# Landauer barrier for a half-prolate reverse domain

A reverse domain that starts at an electrode of a ferroelectric memory cell gains energy from the applied field and pays for its wall and its depolarisation field. The balance gives an energy barrier $U^*$ that scales as $E^{-5/2}$. This page derives the barrier twice, first from the stationary point of the energy and then from inequalities without any derivative.

## Model and conventions

The crystal fills the half-space $z>0$ below a flat metal electrode. The applied field has magnitude $E$ and points along $+z$. The crystal starts with polarisation $-P_s$ along $z$. Inside the reverse domain the polarisation is $+P_s$, so the change is $\Delta P=2P_s$ along the field.

The domain is half of a prolate spheroid. Its base of radius $r$ lies on the electrode, and its tip is at depth $l$, with $l\gg r$. The energy $U(r,l)$ is counted from the state without a domain, at fixed electrode potentials. SI units are used throughout. The dielectric response is linear and isotropic, with relative permittivity $\varepsilon$ on both sides of the wall.

**Field term.** The volume is $V=\tfrac{2}{3}\pi r^2 l$, so the field contributes $-2P_sEV=-Ar^2l$ with

$$A=\frac{4\pi P_sE}{3}.$$

**Wall term.** The wall has energy $s$ per area, the same for all orientations. For $l\gg r$ its area is

$$\int_0^l 2\pi r\sqrt{1-z^2/l^2}\,dz=\frac{\pi^2rl}{2}.$$

The wall therefore contributes $Brl$ with $B=\pi^2s/2$.

**Depolarisation term.** The image of $\Delta P$ in the electrode completes the half-spheroid to a full, uniformly polarised spheroid. The field inside it is $-N\Delta P/(\varepsilon_0\varepsilon)$, where the depolarisation factor along the long axis is

$$N=\frac{r^2}{l^2}\int_0^1\frac{u^2\,du}{1-e^2u^2}=\frac{r^2}{l^2}\,\frac{\operatorname{artanh}e-e}{e^3},\qquad e^2=1-\frac{r^2}{l^2}.$$

For $l\gg r$ this becomes $N\simeq(r^2/l^2)\Lambda$ with $\Lambda=\ln(2l/r)-1$. The energy in the real half-space is $\tfrac12N(\Delta P)^2V/(\varepsilon_0\varepsilon)=Cr^4/l$, with

$$C=\frac{4\pi P_s^2\Lambda}{3\varepsilon_0\varepsilon}.$$

The logarithm is evaluated at one reference aspect ratio and then held fixed, so $C$ is a constant. The energy is

$$U(r,l)=-Ar^2l+Brl+\frac{Cr^4}{l},\qquad A,B,C>0.$$

## Result

$$r^*=\frac{5}{6}\,\frac{B}{A},\qquad l^*=r^{*\,3/2}\sqrt{\frac{6C}{B}},\qquad U^*=\frac{Br^*l^*}{3}=\frac{25\sqrt5}{108}\,\frac{B^3C^{1/2}}{A^{5/2}}.$$

## Route 1: the stationary point

Set both partial derivatives of $U$ to zero. Dividing $\partial U/\partial l=0$ by $r$, and $\partial U/\partial r=0$ by $l$, gives

$$B-Ar=\frac{Cr^3}{l^2},\qquad 2Ar-B=\frac{4Cr^3}{l^2}.$$

Four times the first equation equals the second:

$$4B-4Ar=2Ar-B\quad\Rightarrow\quad r^*=\frac{5}{6}\,\frac{B}{A}.$$

The first equation then reads $B/6=Cr^{*3}/l^{*2}$, which gives $l^*=r^{*\,3/2}\sqrt{6C/B}$. There is thus one stationary point with positive $r$ and $l$.

**Energy.** At this point $Ar^*=5B/6$ and $Cr^{*3}/l^{*2}=B/6$. In units of $Br^*l^*$, the three terms of $U$ are

| Term | Value at the stationary point |
|---|---|
| Field | $-5/6$ |
| Wall | $+1$ |
| Depolarisation | $+1/6$ |
| Sum | $+1/3$ |

Hence $U^*=Br^*l^*/3$. Inserting $r^*$ and $l^*$ gives the closed form in the result.

**Type of point.** The second derivatives, evaluated with the same two relations, are

$$U_{rr}=-2Al^*+\frac{12Cr^{*2}}{l^*}=\frac{Bl^*}{3r^*},\qquad U_{ll}=\frac{2Cr^{*4}}{l^{*3}}=\frac{Br^*}{3l^*},$$

$$U_{rl}=-2Ar^*+B-\frac{4Cr^{*3}}{l^{*2}}=-\frac{4B}{3}.$$

The determinant of the Hessian is

$$U_{rr}U_{ll}-U_{rl}^2=\frac{B^2}{9}-\frac{16B^2}{9}=-\frac{5B^2}{3}<0.$$

The point is a saddle. Both diagonal entries are positive, so $U$ rises when $r$ or $l$ alone is changed slightly. The descent requires a joint change of both.

## Route 2: the lowest pass from inequalities

This route asks for the smallest possible maximum of $U$ along a continuous path. The path starts at vanishing domain size and ends at a domain with $U<0$. The tool is the inequality between the arithmetic and geometric means.

**Step 1: best length at given radius.** Write $U=r(B-Ar)\,l+Cr^4/l$. For $0<r<B/A$ both terms are positive, and their product does not depend on $l$. Therefore

$$U(r,l)\ge m(r)=2\sqrt{C\,r^5(B-Ar)}.$$

Equality holds when the two terms are equal, at the length

$$l_v(r)=r^2\sqrt{\frac{C}{r(B-Ar)}}.$$

The curve $l=l_v(r)$ is the valley floor of the energy surface.

**Step 2: highest point of the valley.** Take five factors $Ar/5$ and one factor $B-Ar$. Their sum is $B$, so

$$\left(\frac{Ar}{5}\right)^5(B-Ar)\le\left(\frac{B}{6}\right)^6.$$

Equality requires $Ar/5=B-Ar=B/6$, hence $r=\tfrac{5}{6}\,B/A=r^*$. Multiplying by $4C\,(5/A)^5$ and taking the root gives

$$m(r)\le m(r^*)=2\sqrt C\left(\frac5A\right)^{5/2}\left(\frac B6\right)^3=\frac{25\sqrt5}{108}\,\frac{B^3C^{1/2}}{A^{5/2}}=U^*.$$

At $r^*$ the valley length is $l_v(r^*)=r^{*2}\sqrt{6C/(Br^*)}=l^*$, in agreement with the stated result.

**Step 3: no path does better.** For $r\le B/A$ the energy is positive at every $l$. A domain with $U<0$ therefore has $r>B/A>r^*$. A continuous path to it from vanishing radius must cross $r=r^*$, and there $U\ge m(r^*)=U^*$.

**Step 4: some path needs no more.** Follow the valley from $r\to0$, where $m\to0$, across $r^*$ to a radius $r_1$ just below $B/A$. Along this part $U=m(r)\le U^*$. Now hold the length at $L=l_v(r_1)$ and widen the domain from $r_1$ to $2B/A$.

Since $r(B-Ar)$ decreases for $r>\tfrac{1}{2}\,B/A$, its product with $L$ stays at or below its value at $r_1$, which is $m(r_1)/2$. During the widening,

$$U\le\frac{m(r_1)}{2}+\frac{16\,CB^4}{A^4L}.$$

As $r_1\to B/A$, $m(r_1)\to0$ and $L\to\infty$, so this bound can be made smaller than $U^*$. The final energy is $-2B^2L/A+16CB^4/(A^4L)$, which is negative for large enough $L$. The lowest pass thus has height $U^*$.

## What each route assumes

**Both routes** use the energy function above. Its premises are:

- a half-spheroid with $l\gg r$ on a metal electrode;
- a wall energy $s$ independent of orientation;
- a linear, isotropic dielectric response;
- a far electrode distant enough not to alter the field of the domain;
- a constant $C$.

The last premise removes a term. If $\Lambda$ followed the shape, the depolarisation part of $\partial U/\partial l$ would be multiplied by $1-1/\Lambda$.

**Route 1** also assumes that $U$ is twice differentiable. Its test for a saddle is local: it uses $U$ and its derivatives at one point. By itself it does not compare the heights of different paths.

**Route 2** needs positive $A$, $B$, $C$ and continuous paths, but no derivatives of $U$. Its conclusion is global, so it uses the same function for all positive $r$ and $l$, including shapes that are not slender. The minimax statement is therefore a theorem about this function. Its reading as a physical barrier rests on the slender shape at the saddle.

## Scaling with field and material parameters

Of the three coefficients, $A$ alone contains $E$, and it is proportional to $E$. At fixed $C$,

$$r^*\propto E^{-1},\qquad l^*\propto E^{-3/2},\qquad U^*\propto E^{-5/2}.$$

Inserting $A$, $B$ and $C$ gives

$$U^*=\frac{25\sqrt5\,\pi^4}{1536}\;\frac{s^3}{P_s^{3/2}E^{5/2}}\sqrt{\frac{\Lambda}{\varepsilon_0\varepsilon}}.$$

At fixed $\Lambda$ the barrier grows as the cube of the wall energy, so halving $s$ lowers $U^*$ by a factor of 8.

## Worked example

Take a model ferroelectric crystal at 300 K in a field of 210 kV/cm. The assumed parameters are $P_s=$ 0.7 C/m², $s=$ 0.03 J/m², $\varepsilon=$ 50 and a reference aspect ratio $l/r=$ 35. The numbers below belong to this model.

The reference aspect ratio gives $\Lambda=$ 3.25. The coefficients are $A=$ 6.16 × 10⁷ J/m³, $B=$ 0.148 J/m² and $C=$ 1.51 × 10¹⁰ J/m³. The saddle then has an aspect ratio of 35.0, which agrees with the reference value to within one percent. The correction $1/\Lambda$ left out by holding $C$ constant is 0.308.

With $C$ held at this value, the saddle moves with field as follows.

| $E$ (kV/cm) | $r^*$ (nm) | $l^*$ (nm) | $U^*$ (eV) | $U^*/k_BT$ |
|---|---|---|---|---|
| 210 | 2.00 | 70.1 | 43.2 | 1670 |
| 420 | 1.00 | 24.8 | 7.64 | 296 |
| 840 | 0.501 | 8.76 | 1.35 | 52.3 |

In the first row the barrier is more than a thousand times $k_BT$. Each doubling of the field divides it by $2^{5/2}$.

Why can a growing domain not avoid the barrier $U^*$ by choosing another length? The energy is plotted against radius for three fixed lengths, together with the valley floor $m(r)$, at 210 kV/cm and with the model's $B$ and $C$ held fixed. The valley floor peaks at $r^*$ with height $U^*$; at that radius the curve for $l=l^*$ touches it, while the shorter and the longer domain both lie higher.

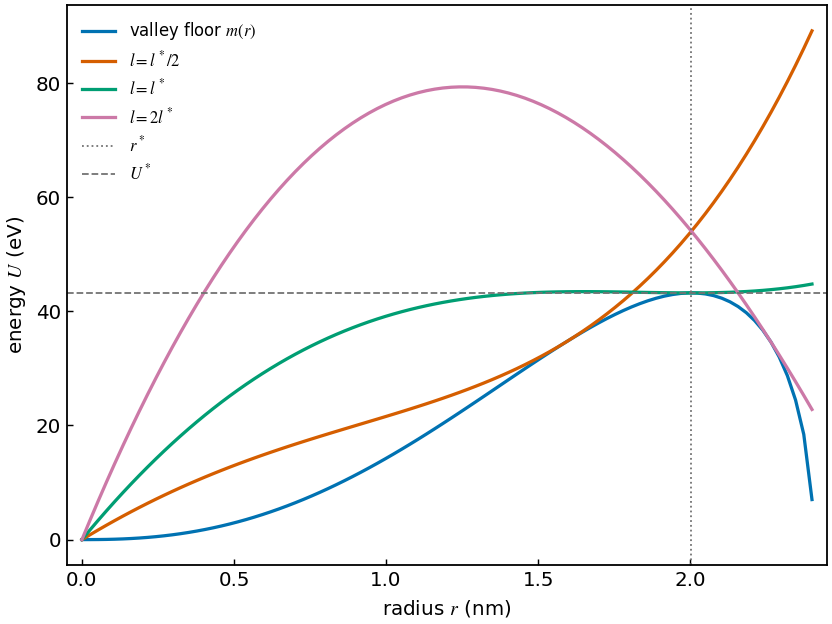

The scaling law also gives the field at which the barrier falls to a chosen multiple $n$ of $k_BT$:

$$E_n=E\left(\frac{U^*(E)}{n\,k_BT}\right)^{2/5}.$$

For $n=$ 40 the model gives $E_n=$ 935 kV/cm. The exponent $2/5$ means that even a large reduction of the barrier needs a much smaller factor in field.